Dear colleague,

When every trap in a gate oxide keeps up with the gate signal, the oxide stores charge throughout its thickness, and its capacitance is no longer that of a plain dielectric in series with the semiconductor. Here is the derivation of the quasi-static capacitance for a uniform trap density, followed by its evaluation for a model of a sub-stoichiometric Ta$_2$O$_5$ gate film.

\textbf{Premises and conventions.} The stack is planar. The oxide fills $0<x<t$, with the semiconductor at $x<0$ and a metal gate at $x=t$. All charges and capacitances are per unit area, $q>0$ is the elementary charge, and an electron carries $-q$. I assume the following.

\begin{enumerate}
\item The oxide has a uniform permittivity $\varepsilon_{\mathrm{ox}}$.
\item It contains $N$ traps per unit volume and unit energy, with $N$ independent of depth and of energy. Each trap holds one electron more or less.
\item The signal is so slow that every trap stays in equilibrium with the semiconductor, whose bulk Fermi level $E_F$ is held fixed. No trap exchanges charge with the gate.
\item Fixed charges, interface dipoles and the gate work function do not change with the signal, so they drop out of all differences.
\item The signal is small. I write $\psi(x)$ for the change of the electrostatic potential, with $\psi=0$ in the neutral semiconductor bulk. The semiconductor, together with any traps at its interface, responds with the charge $\delta Q_s=-C_s\,\psi(0)$, where $C_s\ge 0$ is its differential capacitance at the chosen bias.
\end{enumerate}

\textbf{Response of the traps.} Label a trap by its energy $E_0$ at zero potential. At potential $\phi$ its level lies at $E_0-q\phi$, and its mean occupation is $F(E_0-q\phi-E_F)$, where $F$ falls from 1 far below the Fermi level to 0 far above it. Let the levels extend from $E_a$ to $E_b$. The density of trapped electrons is
\begin{equation}
n=N\int_{E_a}^{E_b}F(E_0-q\phi-E_F)\,dE_0 ,
\end{equation}
and its derivative with respect to the potential is
\begin{equation}
\frac{dn}{d\phi}=-qN\int_{E_a}^{E_b}F'(E_0-q\phi-E_F)\,dE_0
=qN\left[F(E_a-q\phi-E_F)-F(E_b-q\phi-E_F)\right].
\end{equation}
I take the energy window to be so wide that its lower edge is filled and its upper edge is empty at every depth. The bracket is then 1, whatever the temperature. Since each added electron brings the charge $-q$, the change of charge density is
\begin{equation}
\delta\rho(x)=-q^2N\,\psi(x).
\label{eq:rho}
\end{equation}
With $N$ counted per volume and energy, $q^2N$ is a capacitance per unit volume.

\textbf{The capacitance seen from depth $x$.} Define $C(x)$ as the charge induced to the left of the plane $x$, with its sign reversed, divided by the potential change at that plane:
\begin{equation}
C(x)=-\frac{1}{\psi(x)}\left[\delta Q_s+\int_0^x\delta\rho(x')\,dx'\right].
\end{equation}
The field change vanishes in the semiconductor bulk. Gauss's law therefore equates the bracket to the displacement at $x$, which is $-\varepsilon_{\mathrm{ox}}\psi'(x)$, and so
\begin{equation}
\varepsilon_{\mathrm{ox}}\,\psi'(x)=C(x)\,\psi(x),\qquad C(0)=C_s .
\label{eq:gauss}
\end{equation}
At the gate, the field inside the metal is zero. The gate charge is thus $\delta Q_G=\varepsilon_{\mathrm{ox}}\psi'(t)$, while the gate voltage changes by $\delta V=\psi(t)$. The capacitance measured at the gate is
\begin{equation}
\frac{\delta Q_G}{\delta V}=C(t).
\end{equation}

Poisson's equation with the trap charge \eqref{eq:rho} reads
\begin{equation}
\varepsilon_{\mathrm{ox}}\,\psi''=q^2N\,\psi .
\label{eq:poisson}
\end{equation}
For $\psi(0)>0$, equation \eqref{eq:gauss} gives $\psi'(0)\ge 0$, and \eqref{eq:poisson} then makes $\psi$ grow with $x$. Hence $\psi$ has no zero in the oxide, and we may divide by it. Differentiating \eqref{eq:gauss} gives $\varepsilon_{\mathrm{ox}}\psi''=C'\psi+C\psi'$. Inserting \eqref{eq:poisson} on the left and $\psi'=C\psi/\varepsilon_{\mathrm{ox}}$ on the right, we obtain
\begin{equation}
\frac{dC}{dx}=q^2N-\frac{C^2}{\varepsilon_{\mathrm{ox}}}.
\label{eq:riccati}
\end{equation}

You can read this as a circuit. A slab of thickness $dx$ puts $\varepsilon_{\mathrm{ox}}/dx$ in series with what lies beneath it and adds the trap capacitance $q^2N\,dx$ in parallel:
\begin{equation}
C(x+dx)=q^2N\,dx+\left[\frac{1}{C(x)}+\frac{dx}{\varepsilon_{\mathrm{ox}}}\right]^{-1}.
\end{equation}
To first order in $dx$ this is \eqref{eq:riccati}. The series element lowers the capacitance and the parallel element raises it.

\textbf{Solution.} Introduce the length
\begin{equation}
L=\sqrt{\frac{\varepsilon_{\mathrm{ox}}}{q^2N}} ,
\end{equation}
so that \eqref{eq:poisson} becomes $\psi''=\psi/L^2$. The initial values are $\psi(0)$ and $\psi'(0)=C_s\psi(0)/\varepsilon_{\mathrm{ox}}$. They fix the solution of this linear equation:
\begin{equation}
\psi(x)=\psi(0)\left[\cosh\frac{x}{L}+\frac{C_sL}{\varepsilon_{\mathrm{ox}}}\sinh\frac{x}{L}\right].
\label{eq:psi}
\end{equation}
Equation \eqref{eq:gauss} now gives $C=\varepsilon_{\mathrm{ox}}\psi'/\psi$, that is,
\begin{equation}
C(x)=\frac{\varepsilon_{\mathrm{ox}}}{L}\,
\frac{\sinh(x/L)+(C_sL/\varepsilon_{\mathrm{ox}})\cosh(x/L)}
{\cosh(x/L)+(C_sL/\varepsilon_{\mathrm{ox}})\sinh(x/L)} .
\end{equation}
Multiplying numerator and denominator by $\varepsilon_{\mathrm{ox}}/L$ and dividing both by $\cosh(x/L)$ yields the result:
\begin{equation}
C(x)=\frac{\varepsilon_{\mathrm{ox}}}{L}\,
\frac{C_s+(\varepsilon_{\mathrm{ox}}/L)\tanh(x/L)}
{(\varepsilon_{\mathrm{ox}}/L)+C_s\tanh(x/L)} .
\label{eq:result}
\end{equation}

\textbf{Thick films.} Write $C_\infty=\varepsilon_{\mathrm{ox}}/L$. Subtracting $C_\infty$ from \eqref{eq:result}, adding $C_\infty$ to it, and taking the ratio, we find
\begin{equation}
\frac{C(x)-C_\infty}{C(x)+C_\infty}
=\frac{C_s-C_\infty}{C_s+C_\infty}\,
\frac{1-\tanh(x/L)}{1+\tanh(x/L)}
=\frac{C_s-C_\infty}{C_s+C_\infty}\,e^{-2x/L}.
\end{equation}
The capacitance therefore moves monotonically from $C_s$ towards
\begin{equation}
C_\infty=\frac{\varepsilon_{\mathrm{ox}}}{L}=q\sqrt{\varepsilon_{\mathrm{ox}}N}.
\end{equation}
It rises with thickness if $C_s<C_\infty$, falls if $C_s>C_\infty$, and stays constant if the two are equal. In the thick limit the gate no longer senses the semiconductor, and the trap density follows from the plateau as $N=C_\infty^2/(q^2\varepsilon_{\mathrm{ox}})$.

\textbf{Few traps.} As $N\to0$, $L$ grows without bound, $L\tanh(t/L)\to t$ and $\tanh(t/L)/L\to0$. Dividing numerator and denominator of \eqref{eq:result} by $\varepsilon_{\mathrm{ox}}/L$ before taking the limit gives
\begin{equation}
C_{\mathrm{free}}=\frac{C_s}{1+C_st/\varepsilon_{\mathrm{ox}}},
\qquad\text{or}\qquad
\frac{1}{C_{\mathrm{free}}}=\frac1{C_s}+\frac{t}{\varepsilon_{\mathrm{ox}}} ,
\end{equation}
the series connection of semiconductor and trap-free oxide. For $C_s>0$ and $N>0$, equation \eqref{eq:riccati} also gives
\begin{equation}
\frac{d}{dx}\frac1C=\frac1{\varepsilon_{\mathrm{ox}}}-\frac{q^2N}{C^2}<\frac1{\varepsilon_{\mathrm{ox}}} .
\end{equation}
Integration from 0 to $t$ shows that $C(t)>C_{\mathrm{free}}$: at the same $C_s$, responsive traps raise the capacitance.

\textbf{Large semiconductor capacitance.} For $C_s\to\infty$, \eqref{eq:result} becomes
\begin{equation}
C(t)=\frac{\varepsilon_{\mathrm{ox}}}{L}\coth\frac{t}{L}
=\frac{\varepsilon_{\mathrm{ox}}}{t}+\frac{q^2N\,t}{3}+\dots ,
\end{equation}
where the expansion holds for $t\ll L$ and uses $u\coth u=1+u^2/3+\dots$ with $u=t/L$. Because $\tanh u<u$ for $u>0$, this capacitance exceeds the geometric value $\varepsilon_{\mathrm{ox}}/t$. If you converted it to a permittivity with the parallel-plate formula, you would obtain too large a value.

\textbf{Where the charge sits.} The semiconductor holds a charge of magnitude $C_s\psi(0)$, and the gate holds $\varepsilon_{\mathrm{ox}}\psi'(t)$. With \eqref{eq:psi}, the fraction of the gate charge that is balanced by the oxide traps is
\begin{equation}
f=1-\frac{C_s}{(\varepsilon_{\mathrm{ox}}/L)\sinh(t/L)+C_s\cosh(t/L)} .
\label{eq:share}
\end{equation}

\textbf{Numerical illustration.} Take a model film standing for a sub-stoichiometric Ta$_2$O$_5$ gate layer, with a given thickness $t$ of 5 nm and no separate interface layer. I assume a relative permittivity of 25, a trap density $N$ of 0.05 per nm$^3$ and eV, and a semiconductor capacitance $C_s$ of 2 $\mu$F/cm$^2$. The numbers below belong to this model and are not measured properties of Ta$_2$O$_5$.

The length $L$ is 5.26 nm, so $t/L$ is 0.951 and $\tanh(t/L)$ is 0.740. The thick-film capacitance $C_\infty$ is 4.21 $\mu$F/cm$^2$. Equations \eqref{eq:result} and \eqref{eq:share} then give:

\begin{center}
\begin{tabular}{lc}
Quantity & Value \\
\hline
$C_{\mathrm{free}}$, no traps & 1.38 $\mu$F/cm$^2$ \\
$C(t)$, all traps responding & 3.79 $\mu$F/cm$^2$ \\
$C(t)/C_{\mathrm{free}}$ & 2.75 \\
Trap share $f$ of the gate charge & 0.737 \\
\end{tabular}
\end{center}

Here $C_s<C_\infty$, so the capacitance rises with thickness, and $C(t)$ is larger than $C_s$ itself. A trap-free series connection cannot produce this, since $C_{\mathrm{free}}\le C_s$. If you nevertheless extracted an oxide thickness from $\varepsilon_{\mathrm{ox}}\left[1/C(t)-1/C_s\right]$, it would come out negative. In this model film more than half of the gate charge is balanced by the oxide traps.

The plot below shows how $C(t)$ depends on the film thickness for $C_s$ of 2 and 8 $\mu$F/cm$^2$, with the relative permittivity held at 25 and $N$ at 0.05 per nm$^3$ and eV. The two curves approach the same plateau $C_\infty$, one from below and one from above, so a thick film no longer reveals the semiconductor beneath it. The trap-free capacitance $C_{\mathrm{free}}$, drawn for the smaller $C_s$, instead keeps falling with thickness.

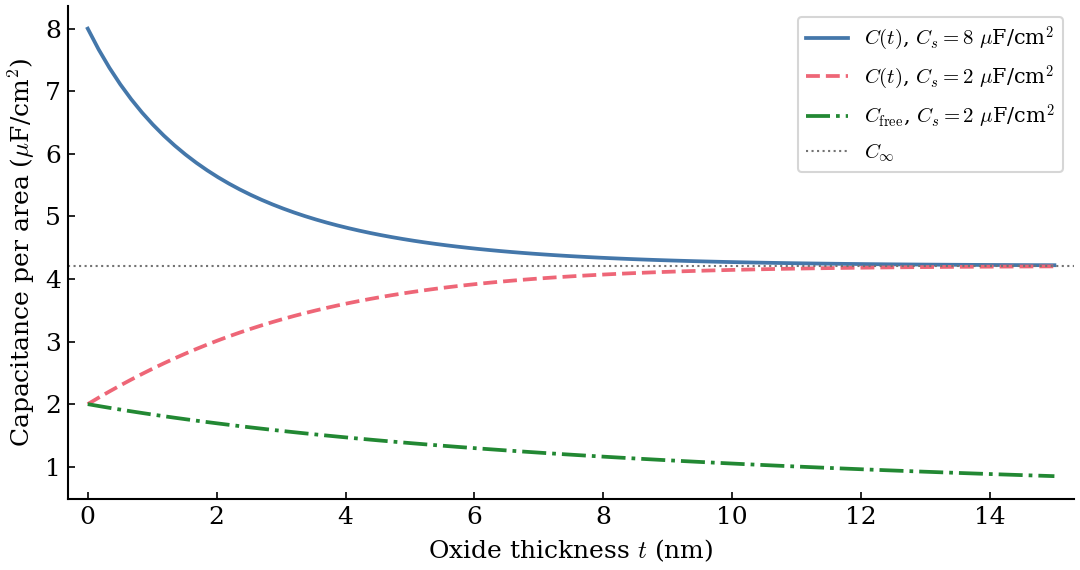

